Dear colleague,

The contact shift of a nucleus in a fast-relaxing paramagnet is the hyperfine field of the thermally averaged electron spin, divided by the applied field. I derive this for you from a spin Hamiltonian and a model of the relaxation, extend it to exchange-coupled solids and to lanthanide ions, and evaluate it for the ring protons in a model of nickelocene.

### Premises and conventions

I take an orbitally nondegenerate electronic state of total spin $S$ and one nucleus of spin $I=1/2$, in a static field $B>0$ along $z$. Spin operators are dimensionless. The electron moment is $-g\mu_B\mathbf S$ with an isotropic $g>0$, and the nuclear moment is $\hbar\gamma_I\mathbf I$ with $\gamma_I>0$. My first premise is the Hamiltonian

$$H=g\mu_BB\,S_z-\hbar\gamma_IB\,I_z+A\,\mathbf I\cdot\mathbf S. \tag{1}$$

It contains no zero-field splitting, no dipolar hyperfine term and no orbital shielding. The constant $A$ is an energy, so a coupling that you quote in hertz is $A/h$. I measure the shift from the Larmor frequency $\omega_0=\gamma_IB$ of the same nucleus with $A=0$:

$$\delta_{\rm con}=\frac{\omega_{\rm line}-\omega_0}{\omega_0}. \tag{2}$$

A positive shift means a higher frequency at fixed field.

My second premise concerns the relaxation. At random instants, with mean rate $1/\tau$, the surroundings reset the electron spin to a level $m=-S,\dots,S$ of $S_z$, drawn with the Boltzmann probability

$$p_m=\frac{e^{-mx}}{Z},\qquad Z=\sum_{m=-S}^{S}e^{-mx},\qquad x=\frac{g\mu_BB}{k_BT}. \tag{3}$$

The draw is independent of the previous level and of the nuclear state, and it leaves the nuclear phase unchanged. A population $P_m$ then obeys $\dot P_m=(p_m-P_m)/\tau$, so $\tau$ is the electron relaxation time. Angle brackets denote averages with the weights $p_m$.

My third premise orders the rates:

$$\frac{2S|A|}{\hbar}\ll\frac1\tau\ll\frac{g\mu_BB}{\hbar}. \tag{4}$$

The left inequality is what I mean by fast relaxation. The right one makes the spacing of the electron levels large compared with their lifetime width, so that $m$ labels the state between resets. My fourth premise is weak polarization, $(2S+1)x\ll1$.

### What the coupling constant measures

For nonrelativistic electrons at positions $\mathbf r_i$ and a point nucleus at $\mathbf R$, Fermi's contact operator is, in SI units,

$$H_F=\frac{2\mu_0}{3}\,g_e\mu_B\,\hbar\gamma_I\;\mathbf I\cdot\sum_i\delta^{(3)}(\mathbf r_i-\mathbf R)\,\mathbf s_i, \tag{5}$$

where $g_e$ is the free-electron $g$ factor, taken positive. The sum transforms as a vector under spin rotations. By the Wigner–Eckart theorem, its matrix elements within the multiplet are those of $C\,\mathbf S$, with a single constant $C$.

To find $C$, I take the expectation value of the $z$ component in the state $m=S$. Let $\rho_s(\mathbf r)$ be the density of up-spin electrons minus that of down-spin electrons in this state; its integral over space is $2S$. Each electron contributes $\pm1/2$ to the spin, so the sum gives $\rho_s(\mathbf R)/2$, while $CS_z$ gives $CS$. Hence $C=\rho_s(\mathbf R)/2S$, and Eq. (5) becomes the last term of Eq. (1) with

$$A=\frac{2\mu_0}{3}\,g_e\mu_B\,\hbar\gamma_I\,\frac{\rho_s(\mathbf R)}{2S}. \tag{6}$$

The coupling therefore has the sign of the spin density at the nucleus.

### The nuclear frequency in each electron level

I split the coupling as $\mathbf I\cdot\mathbf S=I_zS_z+\tfrac12(I_+S_-+I_-S_+)$. In the product states $|m,m_I\rangle$, the diagonal elements of Eq. (1) are

$$E(m,m_I)=g\mu_BB\,m-\hbar\omega_0\,m_I+A\,m\,m_I.$$

The flip-flop part connects $|m,+\tfrac12\rangle$ with $|m+1,-\tfrac12\rangle$ through the element $\tfrac12A\sqrt{S(S+1)-m(m+1)}$. At $A=0$ the second state lies above the first by $W=g\mu_BB+\hbar\omega_0$. Equation (4) gives $2S|A|\ll W$, so perturbation theory applies.

In second order, $|m,+\tfrac12\rangle$ is lowered by $A^2[S(S+1)-m(m+1)]/4W$. The state $|m,-\tfrac12\rangle$, whose partner $|m-1,+\tfrac12\rangle$ lies below it, is raised by $A^2[S(S+1)-m(m-1)]/4W$. The nuclear transition energy at fixed $m$ is the energy of $|m,-\tfrac12\rangle$ minus that of $|m,+\tfrac12\rangle$:

$$\hbar\omega_m=\hbar\omega_0-A\,m+\frac{A^2}{2W}\left[S(S+1)-m^2\right]. \tag{7}$$

I keep the frequencies to first order in $A$, and I derive the condition for dropping the last term once the thermal averages are in hand. If the electron stayed in its level, you would thus see $2S+1$ lines, spaced by $|A|/h$ and weighted by $p_m$.

### Why fast relaxation leaves one line

The weighted mean of these frequencies is

$$\bar\omega=\sum_mp_m\omega_m=\omega_0-\frac{A\langle S_z\rangle}{\hbar}. \tag{8}$$

The offsets $\Delta_m=\omega_m-\bar\omega$ have zero mean, satisfy $|\Delta_m|\le2S|A|/\hbar$, and have the variance

$$\sigma^2=\sum_mp_m\Delta_m^2=\frac{A^2}{\hbar^2}\left(\langle S_z^2\rangle-\langle S_z\rangle^2\right).$$

Let $G_m(t)$ be the part of your complex free-induction signal that comes from molecules whose electron is in level $m$ at time $t$. I work in the frame rotating at $\bar\omega$ and choose the phase so that an offset $\Delta$ gives $e^{i\Delta t}$. The total signal is $G=\sum_mG_m$, and a pulse that excites all the lines equally prepares $G_m(0)=p_m$.

Between resets, $G_m$ precesses at $\Delta_m$. Resets remove it at the rate $1/\tau$, and they return the fraction $p_m$ of everything removed, with its phase intact. Therefore

$$\frac{dG_m}{dt}=\left(i\Delta_m-\frac1\tau\right)G_m+\frac{p_m}{\tau}\,G. \tag{9}$$

With the Laplace transform $\tilde G(s)=\int_0^\infty G(t)e^{-st}dt$ and the abbreviation $u=s+1/\tau$, this reads

$$(u-i\Delta_m)\,\tilde G_m=p_m\left(1+\tilde G/\tau\right).$$

Dividing by $u-i\Delta_m$, summing over $m$ and solving for $\tilde G$ gives

$$\tilde G=\frac{1}{1/F-1/\tau},\qquad F=\sum_m\frac{p_m}{u-i\Delta_m}. \tag{10}$$

Your absorption spectrum is the real part of $\tilde G$ at $s=i\Omega$, where $\Omega=\omega-\bar\omega$. There $|u|\ge1/\tau$, so Eq. (4) makes $|\Delta_m/u|\ll1$, and each term of $F$ can be expanded as a geometric series. The term linear in the offsets vanishes because their mean is zero, which leaves

$$F=\frac1u-\frac{\sigma^2}{u^3}+\dots,\qquad \frac1F=u+\frac{\sigma^2}{u}+\dots$$

The omitted terms are smaller than the $\sigma^2$ term by a factor of order $2S|A|\tau/\hbar$ or less. Equation (10) becomes $\tilde G=1/(s+\sigma^2/u)$. For $|\Omega|\tau\ll1$ I can put $u=1/\tau$, and then

$$\operatorname{Re}\tilde G(i\Omega)=\frac{\Gamma}{\Gamma^2+\Omega^2},\qquad \Gamma=\sigma^2\tau. \tag{11}$$

Since $\Gamma\tau=(\sigma\tau)^2\ll1$, the width of this line lies well inside the range of $\Omega$ just assumed. Equation (11) is the spectrum of $G(t)=e^{-\Gamma t}$, which carries the whole initial amplitude $G(0)=1$. The multiplet has thus collapsed into a single Lorentzian centered at $\bar\omega$. Setting $\omega_{\rm line}=\bar\omega$ in Eq. (2) and using Eq. (8),

$$\delta_{\rm con}=-\frac{A\langle S_z\rangle}{\hbar\gamma_IB}. \tag{12}$$

This justifies replacing $A\,\mathbf I\cdot\mathbf S$ by $A\langle S_z\rangle I_z$: the nucleus precesses in the applied field plus a hyperfine field $-A\langle S_z\rangle/\hbar\gamma_I$. To this order, the relaxation time enters the width and drops out of the position.

### The thermal average and the shift

The partition function in Eq. (3) is a geometric series of $N=2S+1$ terms, with the sum $Z=\sinh(Nx/2)/\sinh(x/2)$. The expansion $\ln(\sinh y/y)=y^2/6-y^4/180+\dots$, applied to numerator and denominator, gives

$$\ln Z=\ln N+\frac{N^2-1}{6}\left(\frac x2\right)^2-\frac{N^4-1}{180}\left(\frac x2\right)^4+\dots$$

Differentiating the defining sum shows that $\langle S_z\rangle=-d\ln Z/dx$ and that the variance of $S_z$ is $d^2\ln Z/dx^2$. With $N^2-1=4S(S+1)$ and $N^2+1=2(2S^2+2S+1)$,

$$\langle S_z\rangle=-\frac{S(S+1)}{3}\,x\left[1-\frac{2S^2+2S+1}{30}\,x^2+\dots\right]. \tag{13}$$

Under the fourth premise the bracket reduces to one, so $\langle S_z\rangle=-g\mu_BS(S+1)B/3k_BT$. The sign is negative because the electron moment is opposite to its spin. To the same accuracy, both $\langle S_z^2\rangle$ and the variance equal $S(S+1)/3$.

When I insert this average into Eq. (12), the two minus signs and the field cancel:

$$\boxed{\;\delta_{\rm con}=\frac{A\,g\mu_B\,S(S+1)}{3\hbar\gamma_I\,k_BT}\;} \tag{14}$$

The shift is proportional to $1/T$ and has the sign of $A$. By Eq. (6), $A/\gamma_I$ does not contain the nuclear moment, so at given $g$, $S$ and $T$ the shift measures the spin density at the nucleus. Positive spin density moves your line to higher frequency.

I can now assess the last term of Eq. (7). Its thermal average is $A^2S(S+1)/3W$, while that of the term $-Am$ is $AxS(S+1)/3$. Their ratio is

$$\eta=\frac{A}{Wx}, \tag{15}$$

and I add $|\eta|\ll1$ as my fifth premise. The range of validity of Eq. (14) is then set by the Hamiltonian (1), the relaxation model (3), the ordering (4), $(2S+1)x\ll1$ and $|\eta|\ll1$. Under the same premises, the full width at half maximum of the line (11), in hertz, is

$$\Delta\nu_{1/2}=\frac{\Gamma}{\pi}=\frac{A^2S(S+1)\,\tau}{3\pi\hbar^2}. \tag{16}$$

### Exchange-coupled solids

Suppose that your sample is a lattice of equivalent spins, each coupled to $n$ neighbors by $H_{\rm ex}=-2K\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$. Each pair is counted once, and $K>0$ is ferromagnetic. I adopt the mean-field approximation for a uniform paramagnetic state, replacing each neighbor by $\langle S_z\rangle$. A site then has the Hamiltonian $(g\mu_BB-2nK\langle S_z\rangle)S_z$, and I assume that it relaxes quickly toward the corresponding Boltzmann weights. The linear term of Eq. (13) becomes a self-consistency condition:

$$\langle S_z\rangle=-\frac{S(S+1)}{3k_BT}\left(g\mu_BB-2nK\langle S_z\rangle\right).$$

Collecting the terms in $\langle S_z\rangle$ gives

$$\langle S_z\rangle=-\frac{g\mu_BS(S+1)B}{3k_B(T-\Theta)},\qquad \Theta=\frac{2nKS(S+1)}{3k_B}.$$

The mean nuclear frequency is linear in the electron spins, and all sites have the same average. Equation (12) therefore holds with $A$ equal to the sum of the couplings of the nucleus to the sites, and

$$\delta_{\rm con}=\frac{A\,g\mu_B\,S(S+1)}{3\hbar\gamma_I\,k_B(T-\Theta)}. \tag{17}$$

Here I take $T>|\Theta|$, and the weak-polarization premise applies with $x=g\mu_BB/k_B(T-\Theta)$. Your plot of $1/\delta_{\rm con}$ against $T$ is then a straight line that extrapolates to zero at $T=\Theta$.

### Lanthanide ions

For an ion with orbital angular momentum $\mathbf L$, I assume Russell–Saunders coupling and restrict the states to one multiplet of $\mathbf J=\mathbf L+\mathbf S$, with $J>0$ and no crystal-field splitting. I set $g_e=2$ and keep $A$ defined by $A\,\mathbf I\cdot\mathbf S$, with $\mathbf S$ the true spin.

Within the multiplet, the projection theorem replaces $\mathbf S$ by $\mathbf J\,(\mathbf S\cdot\mathbf J)/J(J+1)$. Squaring $\mathbf L=\mathbf J-\mathbf S$ supplies the scalar product, so

$$\mathbf S\to(g_J-1)\,\mathbf J,\qquad g_J-1=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}.$$

The Zeeman term $\mu_BB(L_z+2S_z)=\mu_BB(J_z+S_z)$ becomes $g_J\mu_BBJ_z$, and the coupling becomes $(g_J-1)A\,\mathbf I\cdot\mathbf J$. This is Eq. (1) with $S\to J$, $g\to g_J$ and $A\to(g_J-1)A$. For $g_J>0$, and with the same replacements in the other premises, Eq. (14) gives

$$\delta_{\rm con}=\frac{A\,\mu_B\,g_J(g_J-1)\,J(J+1)}{3\hbar\gamma_I\,k_BT}. \tag{18}$$

For $J=L+S$ the factor $g_J-1$ equals $S/J$, and for $J=L-S$ it equals $-S/(J+1)$. With the same $A$, these two kinds of multiplet therefore shift your line in opposite directions. For $L=0$, $g_J=2$ and Eq. (18) returns to Eq. (14) with $g=2$.

### The ring protons of a nickelocene model

I model nickelocene, Ni(C₅H₅)₂, as a metal center between two rings with ten equivalent C–H groups. I assume independent molecules with $S$ = 1 and $g=g_e$, and I apply Eq. (1) to each proton. The molecular parameters are all assumed, so the numbers that follow belong to the model.

Let $\rho_C$ be the $\pi$ spin population of one ring carbon in the state $m=S$, normalized so that the populations of all atoms add up to $2S$. I adopt McConnell's premise that the spin density at the attached proton is proportional to it, $\rho_s(\mathbf R)=\kappa\rho_C$. Defining the field $Q=\tfrac23\mu_0\hbar\gamma_I\kappa$ turns Eq. (6) into

$$A=\frac{g_e\mu_B\,Q\,\rho_C}{2S}. \tag{19}$$

For $S=1/2$ this is McConnell's relation $A/g_e\mu_B=Q\rho_C$ for the EPR splitting in field units. For $S=1$ the same population gives half that coupling. Substitution into Eq. (14) yields

$$\delta_{\rm con}=\frac{(g_e\mu_B)^2\,Q\,\rho_C\,(S+1)}{6\hbar\gamma_I\,k_BT}. \tag{20}$$

I assume $Q$ = −2.5 mT, $\rho_C$ = 0.08 and $\tau$ = 10 ps. The ten carbons then carry a spin population of 0.80 out of the total of 2. Let your sample be at 300 K in a field of 9.395 T, with a proton reference frequency of 400 MHz; the last two values fix $\gamma_I$.

The spin density at each proton is −0.00125 per cubic Bohr radius, and Eq. (19) gives $A/h$ = −2.80 MHz. The quantities that the premises require to be small compared with one are:

| Premise | Quantity | Value |
|---|---|---|
| Fast relaxation | $2S\lvert A\rvert\tau/\hbar$ | 3.5 × 10⁻⁴ |
| Distinct electron levels | $\hbar/(g\mu_BB\tau)$ | 0.060 |
| Weak polarization | $(2S+1)x$ | 0.13 |
| Small flip-flop term | $\lvert\eta\rvert$ | 2.5 × 10⁻⁴ |

With $x$ = 0.0421, the linear term of Eq. (13) gives $\langle S_z\rangle$ = −0.0281, and the cubic term is a fraction 3.0 × 10⁻⁴ of it. Equation (20) gives the result:

**$\delta_{\rm con}$ = -196.7 ppm.**

Diagonalizing Eq. (1) as a $6\times6$ matrix and weighting its three nuclear transition frequencies with $p_m$ gives -196.6 ppm. The difference is accounted for by the cubic term of Eq. (13) and the flip-flop correction of Eq. (15).

The shift is negative because a positive carbon population and a negative $Q$ put negative spin density at the proton. In place of three lines spaced by 2.80 MHz, you would see one line 78.7 kHz below the reference, with a width of 658 Hz from Eq. (16). On warming, it moves toward the reference at the rate $-\delta_{\rm con}/T$ = 0.656 ppm per kelvin.

The three lines merge into one as the relaxation time shortens, as you can see where I plot the absorption from Eq. (10) for $\tau$ = 180, 70 and 30 ns, holding $A/h$ = −2.80 MHz, the field and the temperature fixed. The merging takes place when $\tau$ is of the order of $\hbar/|A|$ = 57 ns. The model's $\tau$ = 10 ps lies far beyond this point, where the single line has become much too narrow to draw on this scale and its offset from the reference greatly exceeds its width.

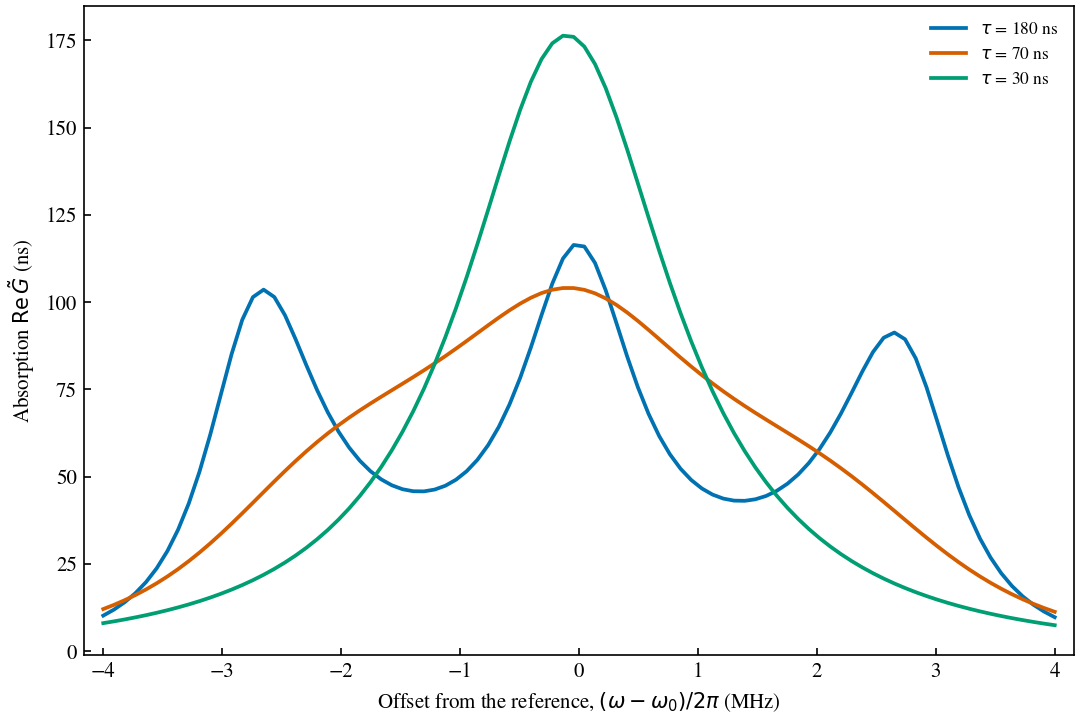

An increase of 0.01 in the carbon population changes the shift by −24.6 ppm. Since $Q$ and $\rho_C$ enter Eq. (20) as a product, a contact shift that you analyze with this model determines $Q\rho_C$, and the population you extract is inversely proportional to the $Q$ you adopt.